# Saturation current of a HEMT with a two-piece velocity-field law

In a high-electron-mobility transistor (HEMT) whose electrons move with constant mobility $\mu$ up to a saturation velocity $v_s$, the saturated drain current per unit gate width is

$$I_{\rm sat}=Cv_s\left[\sqrt{V^2+V_L^2}-V_L\right],\qquad V_L=\frac{v_sL}{\mu}.$$

Here $C$ is the gate-to-channel capacitance per area, $L$ the gate length and $V$ the gate overdrive. This page derives the formula from four premises, finds its long-gate and short-gate limits, and obtains from it the transconductance and the current-gain cutoff frequency.

## 1. Conventions and premises

The channel is a sheet of electrons separated from the gate by a barrier layer. The coordinate $x$ runs from the source end of the gate, $x=0$, to its drain end, $x=L$. The electrostatic potential $\phi(x)$ of the sheet is measured from the source end, so that $\phi(0)=0$ and $\phi(L)=V_{DS}$. The gate voltage $V_{GS}$ and the drain voltage $V_{DS}$ are intrinsic: they refer to the ends of the gated channel and contain no voltage drop in contacts or access regions. The overdrive is $V=V_{GS}-V_T$, where $V_T$ is the threshold voltage, and we take $V>0$ and $V_{DS}>0$.

Electrons travel toward $+x$, and we work with magnitudes. The sheet charge is $Q=en_s$, with $e$ the elementary charge and $n_s$ the number of electrons per area. The drift speed is $v$, and the driving field is $E=d\phi/dx$, so the $x$ component of the electric field is $-E$. The current per width $I$ is counted positive from drain to source.

**P1. Steady state.** The device is uniform across its width. No current flows through the gate or the buffer below the channel, and no electrons are generated or trapped in the channel.

**P2. Gradual channel.** The sheet charge at each $x$ follows from one-dimensional electrostatics normal to the layers. The fixed charges, the field in the buffer, the depth of the sheet and the offset of the Fermi level from the band edge at the sheet are all independent of bias.

**P3. Drift with a local two-piece law.** The current is a drift current, with diffusion left out, and the speed is set by the local field:

$$v(E)=\begin{cases}\mu E, & E\le E_s,\\ v_s, & E>E_s,\end{cases}\qquad E_s=\frac{v_s}{\mu}. \tag{1}$$

The parameters $\mu$ and $v_s$ are constants, independent of position, sheet density and bias.

**P4. Saturation zone of zero length.** Once the electrons at the drain end reach $v_s$, any further drain voltage drops across a zone at that end. P2 is not imposed inside this zone, and its length and its mobile charge are taken as zero.

These premises are the range of validity of the results below. The voltage $V_L=E_sL$ is the drop that a uniform field $E_s$ would produce along the gate.

## 2. Charge control

Let the barrier have thickness $d_b$ and relative permittivity $\varepsilon_b$. Let the electron sheet lie a distance $z_0$ below the barrier, inside a channel material of relative permittivity $\varepsilon_c$.

Suppose the sheet charge changes by $\delta Q$. The fixed charges, which include polarization charges, stay the same by P2, and so does the field in the buffer. Gauss's law then requires the electric displacement between gate and sheet to change by $\delta Q$, and the gate charge to change by the same amount. Adding the voltage changes across the two layers gives

$$\delta(V_{GS}-\phi)=\frac{\delta Q}{C},\qquad \frac1C=\frac{d_b}{\varepsilon_b\varepsilon_0}+\frac{z_0}{\varepsilon_c\varepsilon_0}, \tag{2}$$

where $\varepsilon_0$ is the vacuum permittivity. The charge is therefore a linear function of $V_{GS}-\phi$. We define $V_T$ as the value of $V_{GS}-\phi$ at which this function vanishes, which absorbs the fixed charges into the threshold. Then

$$Q(x)=C\,u(x),\qquad u(x)=V-\phi(x). \tag{3}$$

We call $u$ the local overdrive. It equals $V$ at the source and $u_D=V-V_{DS}$ at the drain, and its slope is $du/dx=-E$.

## 3. Current below saturation

By P1 the same current passes every cross-section of the channel. By P3 and Eq. (3) it is

$$I=C\,u(x)\,v(x). \tag{4}$$

A positive current requires $u>0$ and $v>0$ at every point, and $v>0$ requires $E>0$. The local overdrive thus falls from source to drain. Since the product $uv$ is constant, the speed rises along the channel and is largest at the drain end.

As long as $v(L)<v_s$, the whole channel is therefore on the first branch of Eq. (1). Inserting $v=\mu E=-\mu\,du/dx$ into Eq. (4) gives

$$I=-\mu C\,u\frac{du}{dx}=-\frac{\mu C}{2}\frac{d(u^2)}{dx}. \tag{5}$$

The left side is independent of $x$, so we can integrate from the source, where $u=V$:

$$u(x)^2=V^2-\frac{2Ix}{\mu C}. \tag{6}$$

Setting $x=L$ and solving for the current gives the output characteristic below saturation,

$$I=\frac{\mu C}{2L}\left(V^2-u_D^2\right)=\frac{\mu C}{L}\left(VV_{DS}-\frac{V_{DS}^2}{2}\right). \tag{7}$$

The speed at the drain end follows from Eqs. (4) and (7):

$$v(L)=\frac{I}{Cu_D}=\frac{\mu}{2L}\left(\frac{V^2}{u_D}-u_D\right). \tag{8}$$

As $V_{DS}$ rises from $0$ toward $V$, $u_D$ falls from $V$ toward $0$, and the right side of Eq. (8) increases monotonically from zero without bound. It passes through $v_s$ once, at a positive value of $u_D$. The electrons thus reach their saturation velocity while the drain end of the channel still holds charge.

## 4. The saturation point

Let $u_s$ be the value of $u_D$ at which $v(L)=v_s$. Setting Eq. (8) equal to $v_s$ and multiplying by $2Lu_s/\mu$ gives

$$u_s^2+2V_Lu_s-V^2=0. \tag{9}$$

The product of the two roots is $-V^2$, so one root is positive and the other negative. The sheet charge $Cu_s$ must be positive, which selects

$$u_s=S-V_L,\qquad S\equiv\sqrt{V^2+V_L^2}. \tag{10}$$

At the drain end a charge $Cu_s$ per area now moves at the speed $v_s$. Equation (4) gives the current:

$$\boxed{I_{\rm sat}=Cv_su_s=Cv_s\left[\sqrt{V^2+V_L^2}-V_L\right]} \tag{11}$$

The drain voltage at which it is reached is

$$V_{D,\rm sat}=V-u_s=V+V_L-S. \tag{12}$$

Because $S$ exceeds both $V$ and $V_L$, the saturation voltage is smaller than either of them.

It remains to show that Eq. (11) is the largest current the model carries. Suppose that $v=v_s$ on a stretch of nonzero length where P2 holds. Equation (4) would make $u$ constant on that stretch, so $E$ would vanish there, and Eq. (1) would give $v=0$. This is a contradiction, so no such stretch exists.

Every solution under P1 to P3 therefore obeys Eqs. (7) and (8). The condition $v(L)\le v_s$ restricts these solutions to $V_{DS}\le V_{D,\rm sat}$, and Eq. (7) increases with $V_{DS}$ throughout that interval, so $I\le I_{\rm sat}$.

For larger drain voltages P4 applies. The excess $V_{DS}-V_{D,\rm sat}$ drops across the saturation zone, while the gradual part of the channel keeps its length $L$ and its end condition $v=v_s$. Equation (9) is unchanged, and the current stays at $I_{\rm sat}$.

## 5. Long and short gates

The dimensionless ratio $V/V_L=\mu V/(v_sL)$ decides the form of the current. At a given overdrive, a gate is long or short in comparison with the length $L_c=\mu V/v_s$, at which $V_L=V$.

**Long gate, $V\ll V_L$.** Since $(S-V_L)(S+V_L)=V^2$, Eq. (11) can be written as $I_{\rm sat}=Cv_sV^2/(S+V_L)$. Taking out a factor $V_L$ from the denominator and using $v_s/V_L=\mu/L$ gives

$$I_{\rm sat}=I_{\rm long}\,\frac{2}{1+\sqrt{1+V^2/V_L^2}},\qquad I_{\rm long}=\frac{\mu CV^2}{2L}. \tag{13}$$

The factor multiplying $I_{\rm long}$ is less than one and expands as $1-V^2/(4V_L^2)+\dots$. The square law $I_{\rm long}$ is thus an upper bound on the current and its limit for long gates. In this limit $v_s$ drops out, the current scales as $1/L$, and Eq. (12) gives $V_{D,\rm sat}\to V$.

**Short gate, $V\gg V_L$.** Write $S-V_L=(V-V_L)+(S-V)$ and use $(S-V)(S+V)=V_L^2$. Then

$$I_{\rm sat}=I_{\rm short}+Cv_s\frac{V_L^2}{S+V},\qquad I_{\rm short}=Cv_s(V-V_L). \tag{14}$$

The last term in $I_{\rm sat}$ is positive and smaller than half of $Cv_sV_L^2/V$. The straight line $I_{\rm short}$ is thus a lower bound on the current and its asymptote for $V\gg V_L$, where $V_{D,\rm sat}\to V_L$. This line reaches zero current at $V_{GS}=V_T+V_L$, so extrapolating it gives an apparent threshold that lies $V_L$ above the true one. As $L\to0$ at fixed $C$ and $V$, the current approaches $Cv_sV$, which contains neither the mobility nor the gate length.

## 6. Transconductance and cutoff frequency

The transconductance per width in saturation is the derivative of Eq. (11):

$$g_m=\frac{dI_{\rm sat}}{dV}=Cv_s\frac{V}{\sqrt{V^2+V_L^2}}. \tag{15}$$

It starts as $\mu CV/L$ at small overdrive and approaches $Cv_s$ from below at large overdrive.

For the frequency response we add a quasi-static premise: the channel charge follows the gate voltage through the steady states found above, and the gate has no other capacitance. The channel charge per width is $Q_{\rm ch}=\int_0^L Cu\,dx$. Equation (5) gives $dx=-\mu Cu\,du/I_{\rm sat}$, so

$$Q_{\rm ch}=\frac{\mu C^2}{I_{\rm sat}}\int_{u_s}^{V}u^2\,du=CL\,\frac{V^3-u_s^3}{3V_Lu_s}. \tag{16}$$

By Section 2 the gate charge changes by the same amount as $Q_{\rm ch}$, so the gate capacitance per width is $C_g=dQ_{\rm ch}/dV$. To lowest order in the angular frequency $\omega$, a small gate signal of amplitude $\delta V$ drives a gate current of amplitude $\omega C_g\,\delta V$ and a drain current of amplitude $g_m\,\delta V$. We define the cutoff frequency $f_T$ as the frequency at which their ratio $g_m/(\omega C_g)$ extrapolates to one:

$$f_T=\frac{1}{2\pi\tau},\qquad \tau=\frac{C_g}{g_m}=\frac{dQ_{\rm ch}}{dI_{\rm sat}}. \tag{17}$$

To evaluate $\tau$, introduce $r=V/u_s=(S+V_L)/V>1$. By Eq. (4), $r$ is the ratio of the electron speed at the drain to that at the source. Putting $V=ru_s$ into Eq. (9) gives $u_s=2V_L/(r^2-1)$, and hence

$$I_{\rm sat}=\frac{2Cv_sV_L}{r^2-1},\qquad Q_{\rm ch}=\frac{4CLV_L}{3}\,\frac{r^3-1}{(r^2-1)^2}.$$

Their derivatives are

$$\frac{dI_{\rm sat}}{dr}=-\frac{4Cv_sV_L\,r}{(r^2-1)^2},\qquad \frac{dQ_{\rm ch}}{dr}=-\frac{4CLV_L}{3}\,\frac{r(r-1)(r^2+r+4)}{(r^2-1)^3}.$$

Dividing the second by the first gives

$$\tau=\frac{L}{v_s}\,\frac{r^2+r+4}{3(r+1)}=\frac{L}{v_s}\left[1+\frac{(r-1)^2}{3(r+1)}\right]. \tag{18}$$

The bracket exceeds one, so $f_T<v_s/(2\pi L)$. This bound is approached for short gates, where $r\to1$. For long gates $S$ approaches $V_L$, so $r$ is large and $\tau$ tends to $2L^2/(3\mu V)$.

## 7. Illustration: a 150 nm AlGaN/GaN HEMT

Take a gate length of 150 nm and an overdrive of 2 V. For the AlGaN barrier we assume a thickness of 15 nm and a relative permittivity of 9. The electron sheet lies at an assumed depth of 2 nm in the GaN, with an assumed mobility of 1500 cm²/(V s) and an assumed saturation velocity of 1.5 × 10⁷ cm/s. The layers are taken normal to the $c$ axis, so $\varepsilon_c$ is the static dielectric constant of GaN parallel to $c$, 10.4 (compiled value, Ioffe Institute). The results below belong to this model device.

Equation (2) gives a capacitance of 476 nF/cm², and Eq. (3) a sheet density of 5.95 × 10¹² cm⁻² at the source. The saturation field is 10 kV/cm, so $V_L$ is 0.150 V. The crossover length $L_c$ is 2 µm and the ratio $V/V_L$ is 13.3, which places the device on the short-gate side.

The saturated current $I_{\rm sat}$ of this 150 nm gate is plotted against the overdrive in the range around $V_L$, where its two limits meet. It follows the square law $I_{\rm long}$ for $V\ll V_L$, then falls below it and approaches the line $I_{\rm short}$ from above. That line reaches zero at the apparent threshold $V=V_L$, here 0.150 V, and is drawn as zero below it.

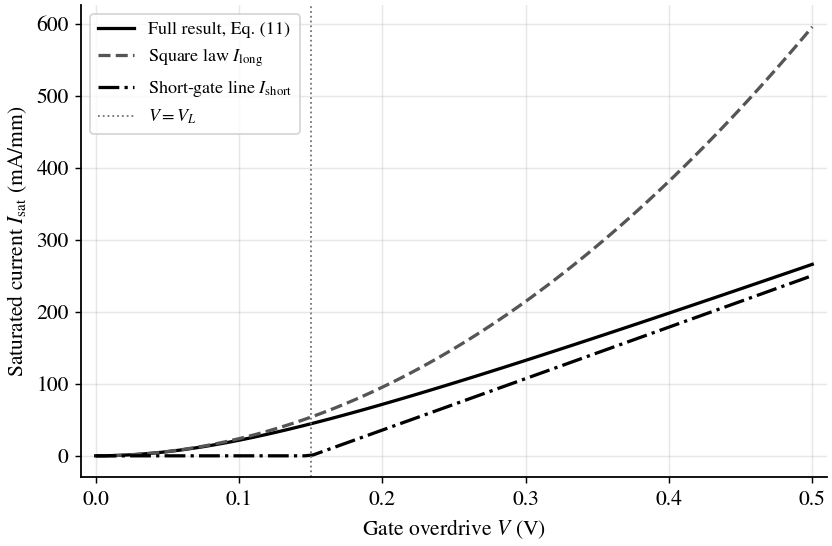

From Eqs. (10) to (12), the local overdrive at the drain is 1.86 V, saturation sets in at a drain voltage of 0.144 V, and the saturated current is **1.33 A/mm**. The short-gate line of Eq. (14) lies 0.30 % below this value, whereas the square law of Eq. (13) is larger than it by a factor of 7.19.

Electrons enter the channel at 92.8 % of $v_s$. The transconductance is 712 mS/mm. The delay $\tau$ is 1.00 ps, and the cutoff frequency is 159 GHz.

Since the regime is set by $V/V_L$, the same gate moves toward the square law as its overdrive is lowered:

| $V$ (V) | $V/V_L$ | $I_{\rm sat}$ (mA/mm) | $I_{\rm sat}/I_{\rm long}$ | $g_m/(Cv_s)$ | $f_T$ (GHz) |
|---|---|---|---|---|---|
| 2 | 13.3 | 1326 | 0.139 | 0.997 | 159 |
| 1 | 6.67 | 615 | 0.258 | 0.989 | 159 |
| 0.3 | 2 | 132 | 0.618 | 0.894 | 152 |
| 0.1 | 0.667 | 21.6 | 0.908 | 0.555 | 113 |